SINE LAW FOR SOLID-PHASE REGROWTH: LEDGE SPEED AND OFF-CUT OF A Si (511) WAFER

1. Model

Premises
– Crystal grows into the amorphous layer at ledges on {111} terraces alone. No new ledges nucleate on a terrace.
– At a given temperature each ledge runs along its terrace at the same speed u, whatever its direction and spacing.
– The interface is planar on average. Its normal makes the angle θ with the nearest {111} normal.

Derivation
– Ledge height h, spacing L along the terrace: tan θ = h/L.
– In a time L/u one ledge passes each point of the terrace and raises it by h. Mean advance along the {111} normal: uh/L = u tan θ.
– Advance along the normal of the mean plane: v = (u tan θ) cos θ, hence

   v = u sin θ.

Tilt of a plane (hkl) in a cubic crystal (h, k, l are now Miller indices):

   cos θ = (|h| + |k| + |l|) / √[3(h² + k² + l²)]

   (100): sin θ = √(2/3), θ₁₀₀ = 54.74°
   (110): sin θ = 1/√3
   (511): sin θ = 4√2/9, θ₅₁₁ = 38.94°

With s = sin θ₁₀₀ = √(2/3) the law reads v = v₁₀₀ sin θ/s. It gives v₁₁₀/v₁₀₀ = 1/√2 and v₅₁₁/v₁₀₀ = 4/(3√3). For θ → 0 the velocity vanishes as uθ, because the ledge density vanishes.

2. Problem

Two silicon wafers with amorphous surface layers are annealed side by side at 800 K. Wafer A is cut exactly on (100). Wafer B is sold as (511), but its cut may be off by an unknown angle ε about the axis [01̄1]. This axis is common to (100), (511) and (111), so the normal of B moves on the arc between (100) and (111). Count ε positive towards (111): θ = θ₅₁₁ − ε.

The amorphous thickness a is read at times t = jτ, with τ = 600 s and j = 0 to 4. Growth is steady from j = 0 on. The readings are made up for this exercise and rounded as data are.

   j     a of A (nm)     a of B (nm)
   0     150.4     149.7
   1     122.7     130.9
   2     96.3     111.4
   3     68.6     91.3
   4     42.2     72.5

Each reading has an independent error of standard deviation σ = 0.5 nm, rounding included. The times are taken as exact. The temperature has a standard uncertainty σ_T = 2 K, common to both wafers.

Find u, θ and ε with their errors.

3. Velocities from the readings

Fit a = a_start − vt by least squares. The times are centred on j = 2 and Σ(j − 2)² = 10, so

   v = [2(a₀ − a₄) + (a₁ − a₃)] / (10τ).

   v_A = 0.0451 nm/s
   v_B = 0.0323 nm/s

The squared weights in this formula add up to 1/(10τ²). Both velocities therefore have the standard error

   σ_v = σ/(√10 τ) = 2.6 × 10⁻⁴ nm/s.

4. Inversion

Wafer A gives the ledge speed:

   u = v_A/s = 0.0552 nm/s.

The ratio r = v_B/v_A = 0.717 does not contain u. It gives the tilt:

   sin θ = s r, θ = 35.8°.

The arcsine branch is fixed, since θ lies between 0 and θ₁₀₀ on the arc. The off-cut is

   ε = θ₅₁₁ − θ = 3.1°, towards (111).

The measured ratio r meets the sine law at a smaller tilt than that of an exact (511) cut, and the gap between the two vertical lines is the off-cut ε. The curve is v/v₁₀₀ = sin θ/s at one common temperature, drawn from (111) at θ = 0 to (100) at θ₁₀₀.

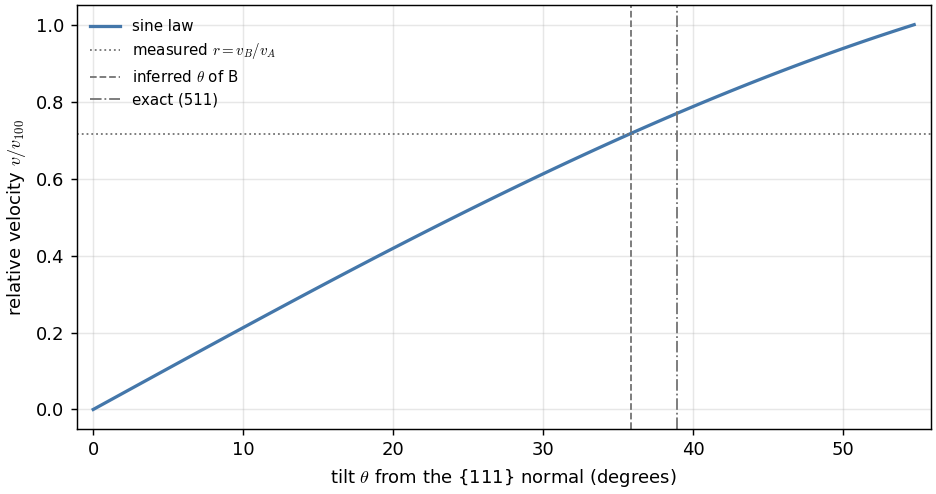

5. How reading errors carry through

To first order in the errors:

   δu = δv_A/s
   δθ = tan θ (δv_B/v_B − δv_A/v_A)

The errors of v_A and v_B are independent and equally large. With v_B = u sin θ,

   σ_u = σ_v/s = 3.2 × 10⁻⁴ nm/s
   σ_θ = σ_v √(1 + r²)/(u cos θ) = 0.42°

Since θ₅₁₁ is fixed by geometry, σ_ε = σ_θ. The inferred ε exceeds five times this error.

The error of v_A enters both results with opposite signs:

   cov(u, θ) = −σ_v² tan θ/(s v_A)
   ρ = cov(u, θ)/(σ_u σ_θ) = −r/√(1 + r²) = −0.58

Check by going back to v_B = u sin θ:

   var(v_B) = sin²θ σ_u² + u² cos²θ σ_θ² + 2u sin θ cos θ cov(u, θ)
            = σ_v² [r² + (1 + r²) − 2r²] = σ_v².

The covariance is needed to recover the error of the measured velocity.

6. How temperature errors carry through

Let u ∝ exp(−E/kT), with k the Boltzmann constant and an assumed activation energy E = 2.7 eV. To first order a common temperature error changes u by

   δu/u = E δT/(kT²).

For δT = σ_T this is 9.8 percent, against 0.58 percent from the readings. The two sources are independent and add in quadrature:

   σ_u(total) = 0.0054 nm/s.

The tilt is unaffected: a common change of temperature multiplies v_A and v_B by the same factor, and r stays the same.

A temperature difference between the wafers does not cancel. Suppose B were cut exactly on (511) and were cooler than A. It would show the measured v_B at a temperature T_B given by

   1/T_B = 1/T + (k/E) ln(v₅₁₁/v_B), v₅₁₁ = 4v_A/(3√3).

   v₅₁₁ = 0.0347 nm/s
   T − T_B = 1.4 K

This difference is smaller than σ_T. One ratio r cannot separate an off-cut from a temperature difference, so the value of ε rests on the premise that A and B share one temperature. Knowing their common temperature to within σ_T does not establish that premise.

7. Answer

   u = 0.0552 ± 0.0054 nm/s at the stated temperature
   θ = 35.8° ± 0.4°
   ε = 3.1° ± 0.4° towards (111)

The errors are one standard deviation. They hold under the premises of section 1, equal wafer temperatures and first-order propagation. The error of u also rests on the assumed E.